\paragraph{On the phase that survives the mixing time.}
In relaxation-induced dipolar modulation enhancement (RIDME) the pulses act on an observer $A$ of spin $1/2$, while its partner $B$, of spin $S$, changes its magnetic quantum number $m$ by relaxation. Take both spins quantised along the static field, with isotropic $g$ factors, resonance frequencies that differ by much more than their coupling, and a point-dipole coupling without exchange. The secular Hamiltonian is
\begin{equation}\label{eq:H}
\frac{H}{\hbar}=\Omega_A S_z^A+\Omega_B S_z^B+\omega S_z^A S_z^B ,
\end{equation}
\begin{equation}\label{eq:dd}
\omega=\omega_{dd}(1-3\cos^2\theta),\qquad
\omega_{dd}=\frac{\mu_0 g_A g_B\mu_B^2}{4\pi\hbar r^3},
\end{equation}
where $r$ is the distance between the spins, $\theta$ is the angle between their connecting line and the field, and all frequencies are angular.

Apply the sequence $\pi/2$ -- $t$ -- $\pi/2$ -- $T_{\rm mix}$ -- $\pi/2$ -- $t$ with ideal pulses. Assume that $m$ is constant during each interval $t$, that no transverse magnetisation survives $T_{\rm mix}$, and that the observer's own relaxation gives a factor independent of $m$, which is divided out. By Eq.~\eqref{eq:H} the observer first gains the phase $\phi=(\Omega_A+\omega m)t$. The second pulse stores $\cos\phi$ or $\sin\phi$ along the field, according to its phase. After the third pulse, with the partner now in state $m'$, the observer gains $\phi'=(\Omega_A+\omega m')t$. The signals of the two storage experiments combine to
\begin{equation}
e^{i\phi'}(\cos\phi-i\sin\phi)=e^{i\omega(m'-m)t},
\end{equation}
and $\Omega_A$ has cancelled. For a partner in equilibrium, detailed balance makes opposite changes of $m$ equally probable. The averaged signal is therefore real:
\begin{equation}\label{eq:V}
V(t)=\sum_{n=0}^{2S}P_n\cos n\omega t ,
\end{equation}
with $P_n$ the probability that $|m'-m|=n$. We define the modulation depth as the weight of the oscillating terms, $d=1-P_0$.

\paragraph{On the factor one half.}
Let a partner with $S=1/2$ jump in either direction at the rate $W$, as a random telegraph process. Its population difference decays at the rate $2W$, so its longitudinal relaxation time is $T_1=1/(2W)$. Write $x=T_{\rm mix}/T_1$. The number of jumps in the mixing time has a Poisson distribution with mean $x/2$. An even number restores $m$ and leaves no modulation, so the probability of a net flip is the sum over odd numbers:
\begin{equation}\label{eq:half}
P=e^{-x/2}\sum_{j\ \rm odd}\frac{(x/2)^j}{j!}
=e^{-x/2}\sinh\frac{x}{2}=\frac12\left(1-e^{-x}\right).
\end{equation}
Equation~\eqref{eq:V} becomes
\begin{equation}
V(t)=1-P+P\cos\omega t .
\end{equation}
The depth $d=P$ approaches $1/2$ from below, because a partner that has lost all memory of its state is found in that state again half of the time. The trace swings between $1$ and $1-2P$, so the depth is half of the full swing.

\paragraph{On unequal rates.}
Let the equilibrium populations be $p_+$ and $p_-$, with rates $p_+/T_1$ into the state $+$ and $p_-/T_1$ into the state $-$. A partner that starts in $-$ ends in $+$ with probability $p_+(1-e^{-x})$, and likewise with the signs exchanged. Weighting the two starts gives
\begin{equation}
P=2p_+p_-\left(1-e^{-x}\right).
\end{equation}
Since $p_++p_-=1$ implies $p_+p_-\le 1/4$, thermal polarisation lowers the depth and the bound $1/2$ stands.

\paragraph{On what replaces the telegraph process for a higher spin.}
Equation~\eqref{eq:V} contains overtones up to $2S\omega$, and their weights require a rate law. Assume a weak fluctuating transverse field with the same spectral density at all transitions, and a temperature high enough for equal populations. The golden rule then gives rates proportional to the squared matrix elements of $S_\pm$:
\begin{equation}\label{eq:rates}
W_{m\to m\pm1}=\frac{a_\pm(m)}{T_1},\qquad
a_\pm(m)=\tfrac12\left[S(S+1)-m(m\pm1)\right].
\end{equation}
For $S=1/2$ this is the telegraph process. The probability of going from $m$ to $m'$ is the element $(e^{xL})_{m'm}$, where the symmetric matrix $L$ acts on a function $h(m)$ as
\begin{equation}
(Lh)(m)=a_+\,[h(m+1)-h(m)]+a_-\,[h(m-1)-h(m)].
\end{equation}
Here $a_+-a_-=-m$ and $a_++a_-=S(S+1)-m^2$. For $h=m$ one finds $Lh=-m$, so $T_1$ remains the decay time of $\langle m\rangle$. For $h=m^k$ the binomial expansion gives $-[k+k(k-1)/2]\,m^k$ plus lower powers. Thus $L$ is triangular in the basis of powers, and its eigenvalues are $-\lambda_k$ with
\begin{equation}
\lambda_k=\tfrac12k(k+1),\qquad k=0,1,\dots,2S .
\end{equation}
With equal populations $P_0$ is the trace of $e^{xL}$ divided by $2S+1$, and hence
\begin{equation}\label{eq:depth}
d(x)=\frac{1}{2S+1}\sum_{k=1}^{2S}\left(1-e^{-\lambda_k x}\right).
\end{equation}
This reduces to Eq.~\eqref{eq:half} for $S=1/2$ and saturates at $2S/(2S+1)$. For $S=5/2$ the nonzero $\lambda_k$ are $1,3,6,10,15$, and the limit is $5/6$.

\paragraph{On overtones from single steps.}
The eigenvectors $u_k(m)$ of $L$ are polynomials of degree $k$, orthogonal because $L$ is symmetric and its eigenvalues are distinct. For $S=5/2$, listed by increasing $m$ and still to be normalised to unit length, they are
\begin{equation}
\begin{aligned}
u_0&\propto(1,1,1,1,1,1), & u_1&\propto(-5,-3,-1,1,3,5),\\
u_2&\propto(5,-1,-4,-4,-1,5), & u_3&\propto(-5,7,4,-4,-7,5),\\
u_4&\propto(1,-3,2,2,-3,1), & u_5&\propto(-1,5,-10,10,-5,1).
\end{aligned}
\end{equation}
Summing the elements of $e^{xL}$ at distance $n\ge1$ on both sides of the diagonal, each with the starting population $1/6$, gives
\begin{equation}\label{eq:Pn}
P_n(x)=\frac13\sum_{k=0}^{5}e^{-\lambda_k x}\sum_{m=-5/2}^{5/2-n}u_k(m)\,u_k(m+n).
\end{equation}
At small $x$ the leading terms are $P_1=35x/6$ and $P_2=28x^2/3$. The first overtone thus arises from two successive single steps, with $P_2/P_1=8x/5$ to leading order. At large $x$ the term $k=0$ remains, and $P_n\to(6-n)/18$.

\paragraph{On the trace of a disordered sample.}
Let the pairs be isolated from each other and isotropically oriented, with one distance $r$ and with rates independent of orientation. Let a fraction $f$ of the observers have a partner, and let the others give an unmodulated echo of the same size per spin. With $z=\omega_{dd}t$ and $\xi=\cos\theta$, averaging Eq.~\eqref{eq:V} gives
\begin{equation}\label{eq:G}
1-V=f\,G(x,z),\qquad G(x,z)=\sum_{n=1}^{2S}P_n(x)\,[1-K(nz)],
\end{equation}
\begin{equation}
K(z)=\int_0^1\cos\left[z(1-3\xi^2)\right]d\xi .
\end{equation}
By the Riemann--Lebesgue lemma $K\to0$ at large $z$. The trace therefore settles at $1-D$, where the observed depth $D=f\,d(x)$ is independent of the distance.

\paragraph{On the readings to be inverted.}
Consider a model of a molecular ruler, with a nitroxide as $A$ joined by a rigid spacer to a Mn$^{2+}$ bis-terpyridine complex as $B$. We assume $S=5/2$, $g_A=g_B=2$ and the rate law~\eqref{eq:rates}, and all inferred values belong to this model. The following readings are made up for the exercise:
\begin{center}
\begin{tabular}{lll}
Mixing time & Quantity & Reading\\
\hline
$T_a=0.05$ ms & depth $D_a$ & $0.36$\\
$T_b=0.8$ ms & depth $D_b$ & $0.69$\\
$T_c=0.2$ ms & depth $D_c$ & $0.58$\\
$T_a=0.05$ ms & $V$ at $t_0=80$ ns & $0.84$
\end{tabular}
\end{center}
The last reading lies on the first descent of its trace. Each reading has an independent standard error $\sigma=0.01$, and the times are taken as free of error. The unknowns are $T_1$, $f$ and $r$, and $D_c$ is kept back as a check. Since $f\le1$, a partner of spin $1/2$ would require $D\le1/2$. The reading $D_b$ exceeds that bound by $19\,\sigma$.

\paragraph{On why two depths fix $T_1$ and $f$.}
Write $x_j=T_j/T_1$ for $j=a,b,c$, and $\kappa=T_b/T_a=16$. The fraction $f$ cancels in the ratio
\begin{equation}\label{eq:ratio}
\frac{D_a}{D_b}=\frac{d(x_a)}{d(\kappa x_a)} .
\end{equation}
The right side tends to $1/\kappa$ at small $x_a$ and to $1$ at large $x_a$. To see that it is monotonic, introduce the logarithmic slope
\begin{equation}\label{eq:s}
s(x)=\frac{x\,d'(x)}{d(x)}
=\frac{\sum_{k=1}^5(1-e^{-\lambda_kx})\,\psi(\lambda_kx)}{\sum_{k=1}^5(1-e^{-\lambda_kx})},
\qquad \psi(y)=\frac{y}{e^y-1}.
\end{equation}
The function $\psi$ decreases, since $1/\psi$ is a power series with positive coefficients. As a weighted mean, $s(x)$ lies between $\psi(15x)$ and $\psi(x)$. For $\kappa>15$ it follows that
\begin{equation}
s(\kappa x)\le\psi(\kappa x)<\psi(15x)\le s(x).
\end{equation}
The logarithmic slope of the ratio, $s(x_a)-s(\kappa x_a)$, is then positive, and Eq.~\eqref{eq:ratio} has a single root for any ratio between $1/\kappa$ and $1$. The readings give $D_a/D_b=0.522$ and $x_a=0.127$, so that
\begin{equation}
T_1=\frac{T_a}{x_a}=0.394\ \mathrm{ms},\qquad
f=\frac{D_b}{d(x_b)}=0.851.
\end{equation}

\paragraph{On the distance.}
With $T_1$ known, Eqs.~\eqref{eq:depth} and~\eqref{eq:Pn} fix the weights:
\begin{center}
\begin{tabular}{lcccccc}
 & $P_0$ & $P_1$ & $P_2$ & $P_3$ & $P_4$ & $P_5$\\
\hline
$T_a$ & 0.577 & 0.348 & 0.066 & 0.008 & 0.001 & 0\\
$T_b$ & 0.189 & 0.300 & 0.224 & 0.154 & 0.092 & 0.040
\end{tabular}
\end{center}
The overtones $n\ge2$ carry $18$\,\% of the depth at $T_a$ and $63$\,\% at $T_b$. Put $Y=1-V(t_0)$. Equation~\eqref{eq:G} becomes $f\,G(x_a,z)=Y$, whose root on the first descent is $z_0=0.982$. Then $\omega_{dd}/2\pi=z_0/(2\pi t_0)=1.95$ MHz, and Eq.~\eqref{eq:dd} gives
\begin{equation}\label{eq:r}
r=\left(\frac{\mu_0g_Ag_B\mu_B^2\,t_0}{4\pi\hbar z_0}\right)^{1/3}=2.98\ \mathrm{nm}.
\end{equation}

\paragraph{On how the errors carry through.}
Work to first order in the relative errors $\epsilon_a=\delta D_a/D_a$, $\epsilon_b=\delta D_b/D_b$ and $\epsilon_Y=\delta Y/Y$. Let $s_j=s(x_j)$, and let $\alpha=\partial\ln G/\partial\ln x$ and $\beta=\partial\ln G/\partial\ln z$ at $(x_a,z_0)$. Since $x\propto1/T_1$ and $z\propto r^{-3}$, logarithmic differentiation of the three model equations gives
\begin{equation}
\begin{aligned}
\epsilon_a&=\delta\ln f-s_a\,\delta\ln T_1,\\
\epsilon_b&=\delta\ln f-s_b\,\delta\ln T_1,\\
\epsilon_Y&=\delta\ln f-\alpha\,\delta\ln T_1-3\beta\,\delta\ln r .
\end{aligned}
\end{equation}
The first two lines yield
\begin{equation}\label{eq:errT}
\delta\ln T_1=\frac{\epsilon_b-\epsilon_a}{s_a-s_b},\qquad
\delta\ln f=\frac{s_a\epsilon_b-s_b\epsilon_a}{s_a-s_b},
\end{equation}
and substitution in the third yields
\begin{equation}\label{eq:errr}
\delta\ln r=\frac{1}{3\beta}\left[\frac{(\alpha-s_b)\,\epsilon_a+(s_a-\alpha)\,\epsilon_b}{s_a-s_b}-\epsilon_Y\right].
\end{equation}
By Eq.~\eqref{eq:s}, $s$ tends to $1$ at small $x$ and to $0$ at large $x$. If both mixing times lie on the linear rise, or both in saturation, $s_a-s_b$ tends to zero and the error of $T_1$ diverges. Here $s_a=0.539$, $s_b=0.058$, $\alpha=0.754$ and $\beta=1.42$.

The three relative errors are independent, with standard deviations $\sigma/D_a$, $\sigma/D_b$ and $\sigma/Y$, so their contributions add in quadrature. In Eq.~\eqref{eq:errr} they contribute $0.94$\,\%, $0.15$\,\% and $1.5$\,\% of $r$, the largest part coming from the reading at $t_0$. The results are
\begin{equation}
\begin{aligned}
T_1&=(0.394\pm 0.026)\ \mathrm{ms},\\
f&=0.851\pm 0.014,\\
r&=(2.98\pm 0.05)\ \mathrm{nm}.
\end{aligned}
\end{equation}
The errors of $T_1$ and $f$ share the same two readings. From Eq.~\eqref{eq:errT},
\begin{equation}
\langle\delta\ln T_1\,\delta\ln f\rangle=\frac{s_b(\sigma/D_a)^2+s_a(\sigma/D_b)^2}{(s_a-s_b)^2},
\end{equation}
which corresponds to a correlation coefficient of $0.63$. Equation~\eqref{eq:errr} includes this correlation because it is written in terms of the readings.

\paragraph{On the reading kept back.}
The model predicts $\hat D_c=f\,d(x_c)=0.585$. Its error follows from $\delta\ln\hat D_c=\delta\ln f-s_c\,\delta\ln T_1$ and Eq.~\eqref{eq:errT}:
\begin{equation}
\delta\ln\hat D_c=\frac{(s_c-s_b)\,\epsilon_a+(s_a-s_c)\,\epsilon_b}{s_a-s_b}.
\end{equation}
Adding the error of the reading itself in quadrature gives $D_c-\hat D_c=-0.005\pm 0.013$, which is zero within one standard error. A single exponential $D_\infty(1-e^{-T_{\rm mix}/\tau})$, with both constants fitted to $D_a$ and $D_b$, predicts $0.654$ instead. It misses the reading by $0.074$, so the third depth favours Eq.~\eqref{eq:depth} over a rescaled form of Eq.~\eqref{eq:half}.

The check against the reading kept back is shown in the figure, which plots the depth $f\,d(x)$ against $T_{\rm mix}$ for $S=5/2$, $T_1=0.394$ ms and $f=0.851$, together with the single exponential. Both curves pass through $D_a$ and $D_b$ by construction and rise above the bound $1/2$ for a partner of spin $1/2$. The five relaxation rates $\lambda_k/T_1$ spread the rise of $f\,d(x)$ over a wider range of mixing times, so that it meets $D_c$ within the error, while the single exponential is already close to saturation at $T_c$.

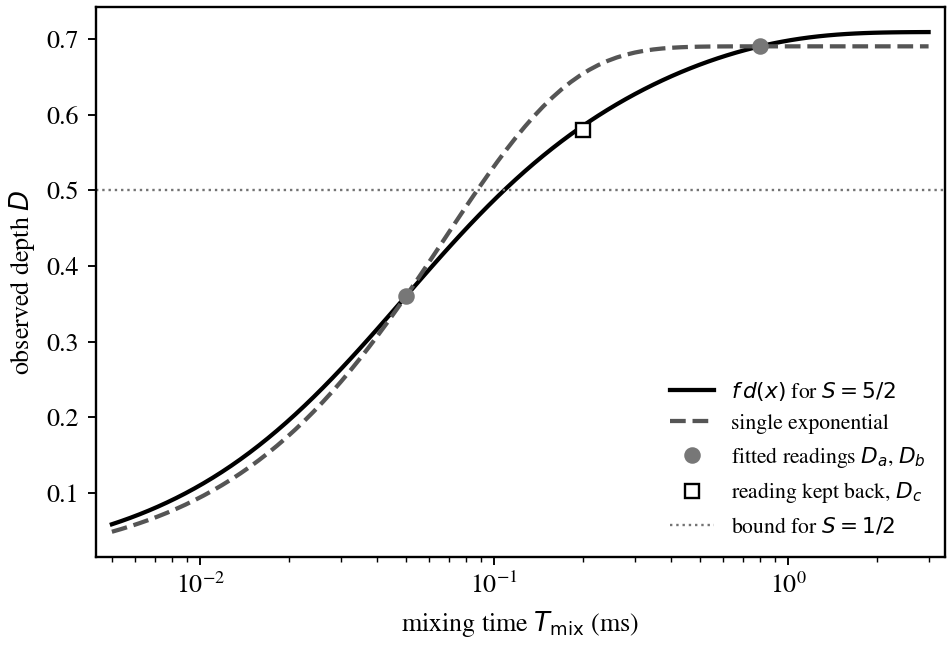

\paragraph{On the cost of dropping the overtones.}
If the whole depth at $T_a$ is assigned to the fundamental, the equation for the distance becomes $D_a[1-K(z)]=Y$. Its first root is $z=1.16$, and Eq.~\eqref{eq:r} then gives $2.82$ nm. The faster descent produced by the overtones has been read as a stronger coupling. The distance comes out too short by $0.16$ nm, which is $3.1$ times its standard error.